# Kinetic energy from moving zeros

A harmonic vibrational state $\psi_3$ is projected onto the continuum of a model linear potential $V$, falling to the right with slope magnitude $F$. The overlap amplitude is $A$, and $V(x_E)=E$. The continuum gives each wavenumber $k$ a phase proportional to $k^3/F$, which moves a zero from its node by $-T/(3F)$ to first order, where $T$ is the local kinetic energy in $\psi_3$.

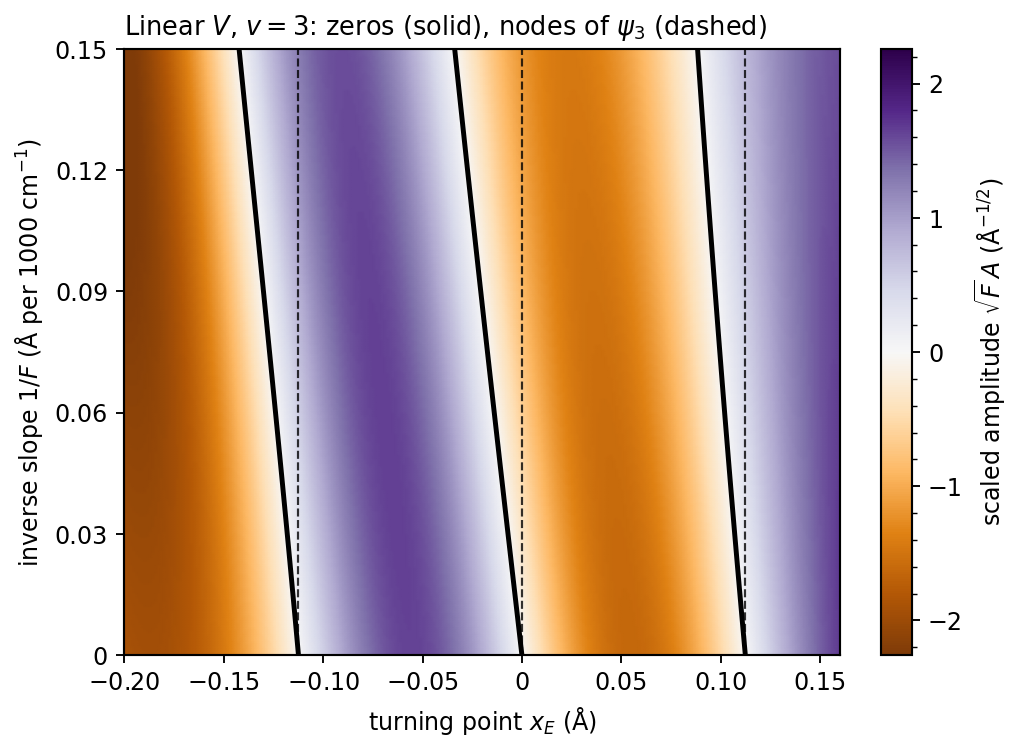

**1. Do the zeros move up or down in energy as $1/F$ grows, relative to $V$ at their nodes?**

Up. The solid lines lean left of the dashed ones, towards higher $V$.

**2. What is the vibrational quantum $\hbar\omega$?**

Read the middle line's displacement at the top edge. Three times its size, divided by 0.15 Å per 1000 cm⁻¹, gives $T\approx680$ cm⁻¹. At the centre of the well $T=3.5\,\hbar\omega$, so $\hbar\omega\approx190$ cm⁻¹.

**3. The outer nodes have equal $T$, yet their lines shift unequally. How can $T$ still be found?**

Average the two displacements. Mirror symmetry makes their second-order terms opposite, so these cancel. The average gives $T\approx540$ cm⁻¹, lower than at the centre because part of the energy is now potential.